# Worked problem: indium enrichment of InAlN by unequal prereaction losses

## Problem

A layer of $\mathrm{In}_x\mathrm{Al}_{1-x}\mathrm{N}$ is grown from trimethylindium (TMIn), trimethylaluminium (TMAl) and ammonia in a model reactor with two zones in series. In the first, the prereaction zone, part of each metal precursor is converted into products that do not contribute to the layer. In the second, the deposition zone, part of the surviving metal is incorporated.

The index $i$ stands for In or Al. The molar flows of the precursors at the inlet are $F_\mathrm{In}$ and $F_\mathrm{Al}$, their sum is $F_\mathrm{III}$, and the feed fraction is $x_0=F_\mathrm{In}/F_\mathrm{III}$. The efficiency $\eta_i$ is the fraction of the supplied metal $i$ that ends up in the layer. The composition error is $x-x_0$, counted positive when the layer is richer in indium than the feed.

The model rests on four premises.

1. The prereaction zone has volume $V$, uniform temperature $T$ and uniform pressure $p$. An ideal gas crosses it in steady plug flow, without axial diffusion or deposition on the walls. The metal precursors are treated as dilute, so that the total molar flow $F_\mathrm{tot}$ and the ammonia mole fraction $y$ are constant along the zone.
2. Each precursor forms a one-to-one adduct with ammonia and stays in equilibrium with it. The partial pressures of the adduct and of the free precursor obey $p_{\mathrm{a},i}=K_i\,p_\mathrm{N}\,p_{\mathrm{f},i}$, where $p_\mathrm{N}=yp$ is the ammonia partial pressure.
3. The adduct is converted irreversibly, with a first-order rate constant $k_i$, into a product that leaves the reactor as particles. There is no other loss in this zone: the particles take up no further precursor, and the two precursors do not react with each other.
4. In the deposition zone a fraction $\phi$ of the surviving metal, whether free or bound as adduct, enters the layer and stays there. This fraction is the same for both metals and is independent of the flows and the pressure. The layer is a single alloy of uniform composition.

The operating conditions are given as follows.

| Quantity | Symbol | Value |
|---|---|---|
| Gas temperature in the prereaction zone | $T$ | 800 K |
| Pressure | $p$ | 10 kPa |
| Total molar flow | $F_\mathrm{tot}$ | 0.01 mol/s |
| Ammonia mole fraction | $y$ | 0.25 |
| Total flow of metal precursors | $F_\mathrm{III}$ | 1 µmol/s |
| Target indium fraction | $x_\mathrm{t}$ | 0.18 |

The reactor has an assumed volume $V$ of 500 cm³ and an assumed collection fraction $\phi$ of 0.2. The chemical parameters below are also assumed, and are chosen to make the aluminium loss the stronger one. All numerical results are therefore those of the model.

| Assumed parameter | TMAl | TMIn |
|---|---|---|
| Adduct equilibrium constant $K_i$ (kPa⁻¹) | 0.2 | 0.02 |
| Conversion rate constant $k_i$ (s⁻¹) | 25 | 10 |

The feed fraction is first set equal to the target, $x_0=x_\mathrm{t}$.

**(a)** Find the efficiencies $\eta_\mathrm{In}$ and $\eta_\mathrm{Al}$.

**(b)** Derive the relation between $x$ and $x_0$. Find the composition of the layer, the rate of metal incorporation and the composition of the lost metal.

**(c)** Find the feed fraction that gives the target composition, and the two precursor flows that also restore the loss-free incorporation rate.

**(d)** At which feed fraction is the composition error greatest, and how large is it there? Obtain the limit of small losses, and compare the absolute error with the relative error.

**(e)** The pressure is changed at fixed temperature and molar flows. Find the composition at twice the original pressure, and the highest pressure at which the uncorrected feed keeps the error within $\varepsilon=0.01$. How sensitive to pressure is the layer grown with the corrected feed of part (c)?

## Solution

### (a) Efficiencies

By premise 2 the adduct and the free precursor stand in the ratio $K_ip_\mathrm{N}$ to 1. The fraction of the surviving metal $i$ that is bound as adduct is therefore

$$
\theta_i=\frac{p_{\mathrm{a},i}}{p_{\mathrm{a},i}+p_{\mathrm{f},i}}=\frac{K_i\,p_\mathrm{N}}{1+K_i\,p_\mathrm{N}} . \tag{1}
$$

Since $p_\mathrm{N}$ is constant along the zone, so is $\theta_i$.

Let $v$ be the volume that the gas has passed since the inlet, and let $N_i(v)$ be the molar flow of surviving metal, free and bound together, with $N_i(0)=F_i$. The volumetric flow is $Q=F_\mathrm{tot}RT/p$, where $R$ is the gas constant. The concentration of surviving metal is $N_i/Q$, and that of the adduct is $\theta_iN_i/Q$. Formation and dissociation of the adduct leave $N_i$ unchanged, while conversion removes $k_i\theta_iN_i/Q$ moles per unit volume and time. The steady balance over a slice $dv$ is

$$
\frac{dN_i}{dv}=-\frac{k_i\theta_i}{Q}\,N_i . \tag{2}
$$

Integration from $v=0$ to $v=V$ gives the surviving fraction $s_i=N_i(V)/F_i$, and premise 4 then gives the efficiency:

$$
s_i=e^{-\mathrm{Da}_i},\qquad \mathrm{Da}_i=k_i\theta_i\tau,\qquad \eta_i=\phi\,s_i . \tag{3}
$$

Here $\tau=V/Q$ is the residence time. The Damköhler number $\mathrm{Da}_i$ is the ratio of $\tau$ to the lifetime $1/(k_i\theta_i)$ of the precursor.

With the data,

$$
Q=\frac{(0.01\ \mathrm{mol\,s^{-1}})(8.314\ \mathrm{J\,mol^{-1}\,K^{-1}})(800\ \mathrm{K})}{10\ \mathrm{kPa}} ,
$$

which is 6650 cm³/s, because one joule per pascal is one cubic metre. Dividing the volume of 500 cm³ by this flow gives a residence time of 0.0752 s.

The ammonia partial pressure is 2.50 kPa, so that $K_\mathrm{Al}p_\mathrm{N}=0.500$ and $K_\mathrm{In}p_\mathrm{N}=0.0500$. Equation (1) gives $\theta_\mathrm{Al}=0.333$ and $\theta_\mathrm{In}=0.0476$, and hence

$$
\mathrm{Da}_\mathrm{Al}=(25\ \mathrm{s^{-1}})(0.333)(0.0752\ \mathrm{s})=0.626,
$$

$$
\mathrm{Da}_\mathrm{In}=(10\ \mathrm{s^{-1}})(0.0476)(0.0752\ \mathrm{s})=0.0358.
$$

The surviving fractions are $s_\mathrm{Al}=0.535$ and $s_\mathrm{In}=0.965$: the prereaction removes 46.5 % of the aluminium and 3.52 % of the indium. The efficiencies are

$$
\eta_\mathrm{Al}=0.107,\qquad \eta_\mathrm{In}=0.193.
$$

Because equation (2) is linear in $N_i$ and contains nothing that depends on the other metal, neither efficiency depends on the precursor flows.

### (b) Composition of the layer

Metal $i$ enters the layer at the molar rate $G_i=\eta_iF_i$. The indium fraction on the group-III sites is the indium share of the total rate:

$$
x=\frac{G_\mathrm{In}}{G_\mathrm{In}+G_\mathrm{Al}}=\frac{\eta_\mathrm{In}\,x_0}{\eta_\mathrm{In}\,x_0+\eta_\mathrm{Al}\,(1-x_0)} . \tag{4}
$$

The aluminium fraction $1-x$ has the same denominator, which cancels in the ratio:

$$
\frac{x}{1-x}=\frac{\eta_\mathrm{In}}{\eta_\mathrm{Al}}\,\frac{x_0}{1-x_0}.
$$

The function $\ln[x/(1-x)]$ is called the logit of $x$. For $0<x_0<1$ and positive efficiencies, taking logarithms gives

$$
\boxed{\;\ln\frac{x}{1-x}=\ln\frac{x_0}{1-x_0}+\Delta,\qquad \Delta=\ln\frac{\eta_\mathrm{In}}{\eta_\mathrm{Al}}\;} \tag{5}
$$

Unequal losses thus displace the logit of the composition by $\Delta$. The derivation of equation (5) uses the definition of the efficiencies, steady growth and a uniform alloy, and it makes no use of the rate law.

A factor common to both efficiencies cancels from $\Delta$, so equal losses lower the growth rate and leave the composition unchanged. If each efficiency is a product of factors from successive stages, the logarithm turns the product into a sum, and the shifts of the stages add. In the present model the deposition zone contributes $\ln(\phi/\phi)=0$, and equation (3) leaves

$$
\Delta=\mathrm{Da}_\mathrm{Al}-\mathrm{Da}_\mathrm{In}=0.591.
$$

This shift is independent of $x_0$. A plot of the logit of $x$ against the logit of $x_0$ is therefore a straight line of unit slope with intercept $\Delta$.

With the efficiency ratio $r=\eta_\mathrm{In}/\eta_\mathrm{Al}=e^{\Delta}$, equation (4) becomes

$$
x=\frac{r\,x_0}{1+(r-1)\,x_0}. \tag{6}
$$

Here $r=1.805$. The logit moves from $-1.516$ in the feed to $-0.926$ in the solid, and

$$
x=\frac{(1.805)(0.18)}{1+(0.805)(0.18)}=0.284.
$$

The layer is richer in indium than the target, with an error $x-x_0=0.104$.

**Incorporation rate.** Without prereaction, metal would be incorporated at the rate $G_0=\phi F_\mathrm{III}$, which is 0.200 µmol/s. With prereaction the total rate $G=G_\mathrm{In}+G_\mathrm{Al}$ is smaller by the factor

$$
g=\frac{G}{G_0}=x_0\,s_\mathrm{In}+(1-x_0)\,s_\mathrm{Al}=0.612. \tag{7}
$$

The inlet flows are 0.180 µmol/s of TMIn and 0.820 µmol/s of TMAl. Multiplied by the efficiencies, they give 0.0347 µmol/s of indium and 0.0877 µmol/s of aluminium in the layer, together 0.122 µmol/s. The loss-free indium rate would be 0.0360 µmol/s. The indium fraction has thus risen although less indium is incorporated, because the aluminium rate has fallen by a larger factor.

Equations (4) and (7) can be solved for the two surviving fractions:

$$
s_\mathrm{In}=g\,\frac{x}{x_0},\qquad s_\mathrm{Al}=g\,\frac{1-x}{1-x_0}.
$$

At a known feed, the composition fixes the difference of the two Damköhler numbers, and the rate ratio $g$ supplies the second datum needed to find each of them.

**Lost metal.** The particles carry away the fraction $1-g$ of the metal supplied. The indium fraction of this metal is

$$
x_\mathrm{L}=\frac{x_0\,(1-s_\mathrm{In})}{1-g}=0.0163.
$$

The metal that survives the prereaction has the composition $x$, since the deposition zone does not discriminate between the metals. Conservation of indium then requires $x_0=g\,x+(1-g)\,x_\mathrm{L}$, or

$$
x-x_0=(1-g)(x-x_\mathrm{L})=(0.388)(0.267)=0.104,
$$

in agreement with the error found from equation (6).

### (c) Corrected feed

Since $\Delta$ does not change with the feed, the target is reached by lowering the logit of the feed by $\Delta$. Setting $x=x_\mathrm{t}$ in equation (5) and solving for the feed fraction gives

$$
x_0'=\frac{x_\mathrm{t}}{x_\mathrm{t}+r\,(1-x_\mathrm{t})}=0.108. \tag{8}
$$

Equivalently, the flow ratio $F_\mathrm{In}/F_\mathrm{Al}$ is divided by $r$, from 0.220 to 0.122.

To restore the rate as well, each metal must be incorporated at its loss-free rate: $\eta_\mathrm{In}F_\mathrm{In}'=x_\mathrm{t}G_0$ and $\eta_\mathrm{Al}F_\mathrm{Al}'=(1-x_\mathrm{t})G_0$. The collection fraction cancels, and

$$
F_\mathrm{In}'=\frac{x_\mathrm{t}F_\mathrm{III}}{s_\mathrm{In}}=\frac{0.180\ \mu\mathrm{mol\,s^{-1}}}{0.965}=0.187\ \mu\mathrm{mol\,s^{-1}},
$$

$$
F_\mathrm{Al}'=\frac{(1-x_\mathrm{t})F_\mathrm{III}}{s_\mathrm{Al}}=\frac{0.820\ \mu\mathrm{mol\,s^{-1}}}{0.535}=1.53\ \mu\mathrm{mol\,s^{-1}}.
$$

Their sum is 1.72 µmol/s, and the indium share of that sum is the $x_0'$ of equation (8).

Subtracting the error of part (b) from the feed fraction does not reach the target. It gives a feed fraction of 0.0762, for which equation (6) yields $x=0.130$, below $x_\mathrm{t}$. The shift is constant in the logit, whereas the error in $x$ changes with the feed.

### (d) Feed fraction of greatest error

Subtracting $x_0$ from equation (6) gives

$$
x-x_0=\frac{(r-1)\,x_0\,(1-x_0)}{1+(r-1)\,x_0}. \tag{9}
$$

The error vanishes at $x_0=0$ and at $x_0=1$, where a single metal is supplied, and for $r>1$ it is positive in between. At fixed $r$ its derivatives are

$$
\frac{d(x-x_0)}{dx_0}=\frac{r}{[1+(r-1)x_0]^2}-1,\qquad
\frac{d^2(x-x_0)}{dx_0^2}=-\frac{2r\,(r-1)}{[1+(r-1)x_0]^3}.
$$

For $r>1$ the second derivative is negative on the whole interval, so there is a single maximum. It lies where $1+(r-1)x_0=\sqrt r$. With $r-1=(\sqrt r-1)(\sqrt r+1)$, the feed fraction and the solid composition at this point are

$$
x_0^{*}=\frac{1}{1+\sqrt r},\qquad x^{*}=\frac{\sqrt r}{1+\sqrt r}=1-x_0^{*}.
$$

Their logits are $-\Delta/2$ and $+\Delta/2$, so feed and solid lie symmetrically about $1/2$. Substituting $\sqrt r=e^{\Delta/2}$ gives

$$
(x-x_0)_\mathrm{max}=\frac{\sqrt r-1}{\sqrt r+1}=\tanh\frac{\Delta}{4},\qquad
x_0^{*}=\frac12-\frac12\tanh\frac{\Delta}{4}. \tag{10}
$$

For the present reactor the greatest error is 0.147. It occurs at $x_0^{*}=0.427$, where the layer has $x^{*}=0.573$.

Equation (10) rests on the premise that $\Delta$ is independent of the feed. If the efficiencies depended on $x_0$, equation (5) would still hold at each feed, but $dx/dx_0$ would contain the additional term $x(1-x)\,d\Delta/dx_0$.

**Small losses.** The derivative of the logit with respect to $x$ is $1/[x(1-x)]$. Differentiating equation (5) at fixed $x_0$ therefore gives

$$
\frac{\partial x}{\partial\Delta}=x(1-x),\qquad \frac{\partial^2x}{\partial\Delta^2}=x(1-x)(1-2x). \tag{11}
$$

At $\Delta=0$ the solid has the composition of the feed, and the Taylor series about this point is

$$
x-x_0=x_0(1-x_0)\,\Delta+\tfrac12\,x_0(1-x_0)(1-2x_0)\,\Delta^2+O(\Delta^3). \tag{12}
$$

The first-order term is a parabola in $x_0$ with its maximum $\Delta/4$ at $x_0=1/2$. Equation (10) agrees with this: for small $\Delta$ it gives a greatest error of $\Delta/4$ at $x_0^{*}=1/2-\Delta/8$, both with corrections of order $\Delta^3$. For small unequal losses the absolute composition error is thus greatest near the middle of the alloy range. The expansion parameter is the difference of the Damköhler numbers, so the same conclusion holds for large losses provided that $|\Delta|\ll1$.

For the feed of part (b), the first-order term of equation (12) is 0.0872. Adding the second-order term gives 0.1037, compared with 0.1038 from equation (9).

**Relative error.** Dividing equation (9) by $x_0$ gives

$$
\frac{x-x_0}{x_0}=\frac{(r-1)(1-x_0)}{1+(r-1)\,x_0}. \tag{13}
$$

For $r>1$ the numerator falls and the denominator rises with $x_0$. The relative error in the indium fraction therefore decreases monotonically from its dilute limit $r-1$, here 80.5 %, to zero at $x_0=1$. The table compares the two measures of error at $\Delta=0.591$.

| Feed $x_0$ | Solid $x$ | Error $x-x_0$ | First order, $x_0(1-x_0)\Delta$ | Relative error (%) |
|---|---|---|---|---|
| 0.020 | 0.036 | 0.016 | 0.012 | 77.7 |
| 0.180 | 0.284 | 0.104 | 0.087 | 57.7 |
| 0.427 | 0.573 | 0.147 | 0.144 | 34.4 |
| 0.500 | 0.644 | 0.144 | 0.148 | 28.7 |
| 0.820 | 0.892 | 0.072 | 0.087 | 8.7 |

The feeds in the second and last rows are mirror images about $1/2$ and have the same first-order error. The full error is larger than this for the aluminium-rich feed and smaller for the indium-rich feed, in accord with the factor $1-2x_0$ in the second-order term of equation (12).

### (e) Dependence on pressure

At fixed temperature and molar flows, pressure enters in two places. The residence time $\tau=pV/(F_\mathrm{tot}RT)$ is proportional to $p$, and the adduct fractions rise with $p_\mathrm{N}=yp$. With $k_i$ and $K_i$ held at their assumed values, equations (1) and (3) give

$$
\Delta(p)=\frac{V\,y\,p^2}{F_\mathrm{tot}RT}\left[\frac{k_\mathrm{Al}K_\mathrm{Al}}{1+K_\mathrm{Al}\,yp}-\frac{k_\mathrm{In}K_\mathrm{In}}{1+K_\mathrm{In}\,yp}\right]. \tag{14}
$$

At twice the original pressure, 20 kPa, the residence time is 0.150 s and the adduct fractions are $\theta_\mathrm{Al}=0.500$ and $\theta_\mathrm{In}=0.0909$. The Damköhler numbers become $\mathrm{Da}_\mathrm{Al}=1.88$ and $\mathrm{Da}_\mathrm{In}=0.137$, so that $\Delta=1.74$. The uncorrected feed now gives $x=0.556$, and the rate factor of equation (7) falls to $g=0.282$.

**Highest pressure within the tolerance.** Equation (1) implies $d\theta_i/d\ln p=\theta_i(1-\theta_i)$, and $d\tau/d\ln p=\tau$. The product rule then gives

$$
\frac{d\Delta}{d\ln p}=\tau\left[k_\mathrm{Al}\,\theta_\mathrm{Al}(2-\theta_\mathrm{Al})-k_\mathrm{In}\,\theta_\mathrm{In}(2-\theta_\mathrm{In})\right]. \tag{15}
$$

The function $\theta(2-\theta)$ increases on $0<\theta<1$. Since $K_\mathrm{Al}>K_\mathrm{In}$, the aluminium has the larger adduct fraction at every pressure, and since also $k_\mathrm{Al}>k_\mathrm{In}$, the bracket is positive. Thus $\Delta$ rises monotonically from zero with pressure, and by equation (11) so does the error. The tolerance is met up to the pressure at which $x=x_\mathrm{t}+\varepsilon$. By equation (5) the shift at that pressure is

$$
\Delta_\varepsilon=\ln\frac{x_\mathrm{t}+\varepsilon}{1-x_\mathrm{t}-\varepsilon}-\ln\frac{x_\mathrm{t}}{1-x_\mathrm{t}}=0.0663.
$$

When $K_iyp\ll1$ for both metals, the denominators in equation (14) tend to 1 and $\Delta$ tends to $Bp^2$, with

$$
B=\frac{V\,y\,(k_\mathrm{Al}K_\mathrm{Al}-k_\mathrm{In}K_\mathrm{In})}{F_\mathrm{tot}RT}.
$$

The data give a coefficient $B$ of 0.00902 kPa⁻², and the estimate $\sqrt{\Delta_\varepsilon/B}$ for the limiting pressure is 2.71 kPa. This estimate is a lower bound, because

$$
Bp^2-\Delta(p)=\tau\,p_\mathrm{N}\,(k_\mathrm{Al}K_\mathrm{Al}\theta_\mathrm{Al}-k_\mathrm{In}K_\mathrm{In}\theta_\mathrm{In})>0 .
$$

Solving $\Delta(p)=\Delta_\varepsilon$ numerically with the full equation (14) gives

$$
p_\mathrm{max}=2.91\ \mathrm{kPa}.
$$

**Sensitivity with the corrected feed.** At the original pressure of 10 kPa, equation (15) gives $d\Delta/d\ln p=0.974$. With the feed of part (c) the layer has $x=x_\mathrm{t}$, and the chain rule with equation (11) yields

$$
\frac{dx}{d\ln p}=x_\mathrm{t}(1-x_\mathrm{t})\,\frac{d\Delta}{d\ln p}=(0.148)(0.974)=0.144.
$$

To first order, a pressure rise of 1 % raises the indium fraction by 0.0014. If the reactor is instead run at $p_\mathrm{max}$, with the feed corrected for that pressure by equation (8), the same formula gives $dx/d\ln p=0.0183$, smaller by a factor of 7.9. Correcting the feed removes the composition error at one pressure and leaves $d\Delta/d\ln p$ unchanged, whereas lowering the pressure reduces both the shift and its sensitivity to pressure.

Inserting the shift of equation (14) into equation (5) gives the layer composition as a function of pressure, plotted here at fixed temperature and molar flows for the uncorrected feed $x_0=0.18$ and the corrected feed $x_0'=0.108$ of part (c). The uncorrected curve leaves the target with zero slope, stays within $\varepsilon$ of it up to 2.91 kPa and reaches $x=0.556$ at 20 kPa. The corrected curve meets the target only at 10 kPa and crosses it with a finite slope, so the layer is too poor in indium below this pressure and too rich above it.

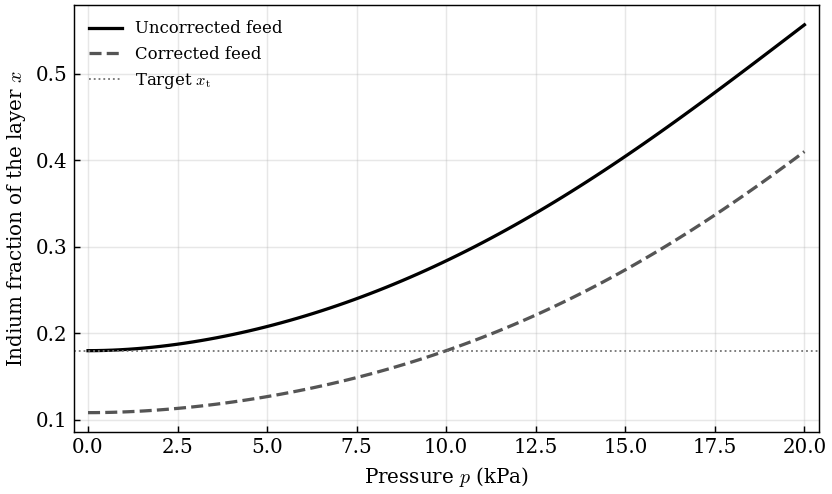

